A long planar contact on a thin film is normally described by one length: the transfer length $L_T=\sqrt{\rho_c/R_s}$, over which current leaves the film for the metal. Here $\rho_c$ is the contact resistivity and $R_s$ the film's sheet resistance. Now let an insulating strip of length $\delta$ lie under the front edge of the metal, as an undercut might leave. Measuring resistance against contact spacing then gives only the sum $L_T+\delta$. Varying the length $L$ of the metal itself separates the two.

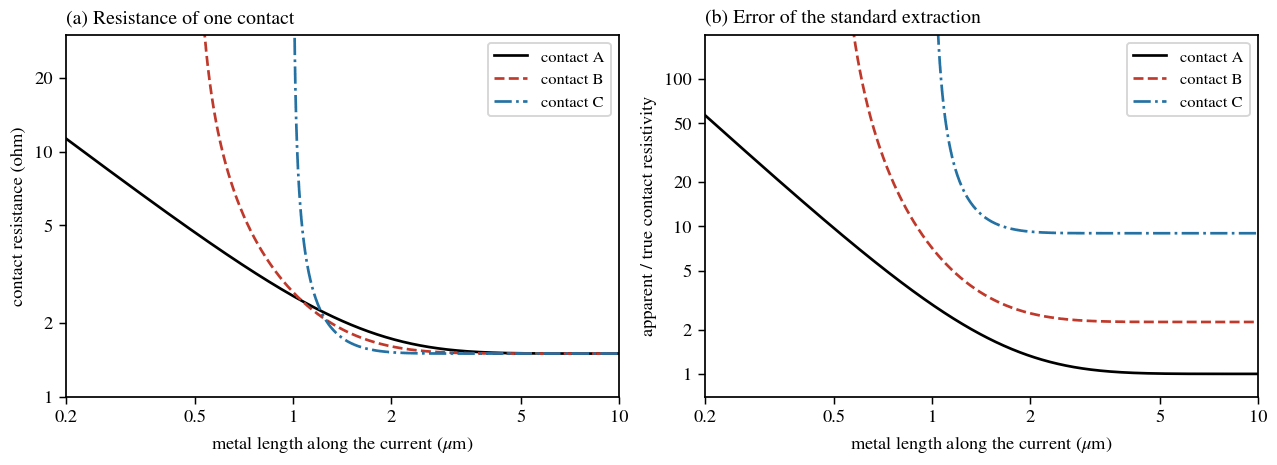

The curves come from a one-dimensional transmission-line model with $R_s=100$ ohm per square and contact width $W=100$ µm, so 1 µm of film contributes 1 ohm. Contact A is the familiar case, with no strip. B and C have strips of different lengths, but all three share the plateau in panel (a), which fixes $L_T+\delta=1.5$ µm.

**What carries over**

Behind the strip, the contact obeys the usual law. Only the origin of length moves, and the strip adds a series resistance:

$$R_c=\frac{R_s}{W}\left[\delta+L_T\coth\frac{L-\delta}{L_T}\right].$$

When the contacted part is short, its resistance is inversely proportional to its area. The black curve shows this directly at its left end: doubling the metal length from 0.2 to 0.4 µm nearly halves the resistance.

**What changes**

On the red curve, a similar drop takes much less added metal. Between 0.6 and 0.7 µm, the resistance falls from about 10.5 to 5.6 ohm, a ratio of about 1.9. That steepness measures the strip. Close to the divergence the $1/(L-\delta)$ term dominates, so

$$\frac{0.7-\delta}{0.6-\delta}\approx1.9
\quad\Rightarrow\quad \delta\approx0.49\ \text{µm}.$$

The plateau then leaves $L_T\approx1.0$ µm. No pad had to be made at the divergence itself; two short ones located it.

For the blue curve, use the position of the steep wall in panel (a) as $\delta$ and subtract it from 1.5 µm to get $L_T$. Panel (b) provides a check. The standard extraction takes the whole plateau length for the transfer length, and resistivity goes as length squared, so for long metal its error factor is

$$\left(\frac{L_T+\delta}{L_T}\right)^2.$$

Your two lengths should reproduce the height of the blue floor.

**The other end of the curve**

The strip also leaves a signature where the resistance is almost flat. Follow the three curves in panel (a) from just above 1 µm to 2 µm: their order reverses. Once the contacted part is longer than about one transfer length, the excess over the plateau is approximately

$$\frac{2R_sL_T}{W}\,e^{-2(L-\delta)/L_T}.$$

At a fixed sum $L_T+\delta$, a longer strip means a shorter transfer length. The current needs less contacted metal to cross, and this outweighs the metal lost to the strip. The contact with the largest hidden defect therefore settles onto the plateau first.

The reversal also guides the choice of test structures. A pad near the black–red crossing is a poor way to tell A from B, even though both resistances there are well above the plateau. Pads on the steep side separate them strongly; pads near 2 µm provide a second test with the opposite ordering. A long pad is still needed to fix the sum.

For an ideal contact, then, shortening the metal reveals the crossover from length-limited to transfer-length-limited conduction. With a strip, it also reveals where conduction begins. This reading requires the same strip on every pad and uniform contact behind it. The strip must also be insulating: if it leaks, the resistance stays finite even when the metal covers only the strip, and the wall no longer gives $\delta$ so directly.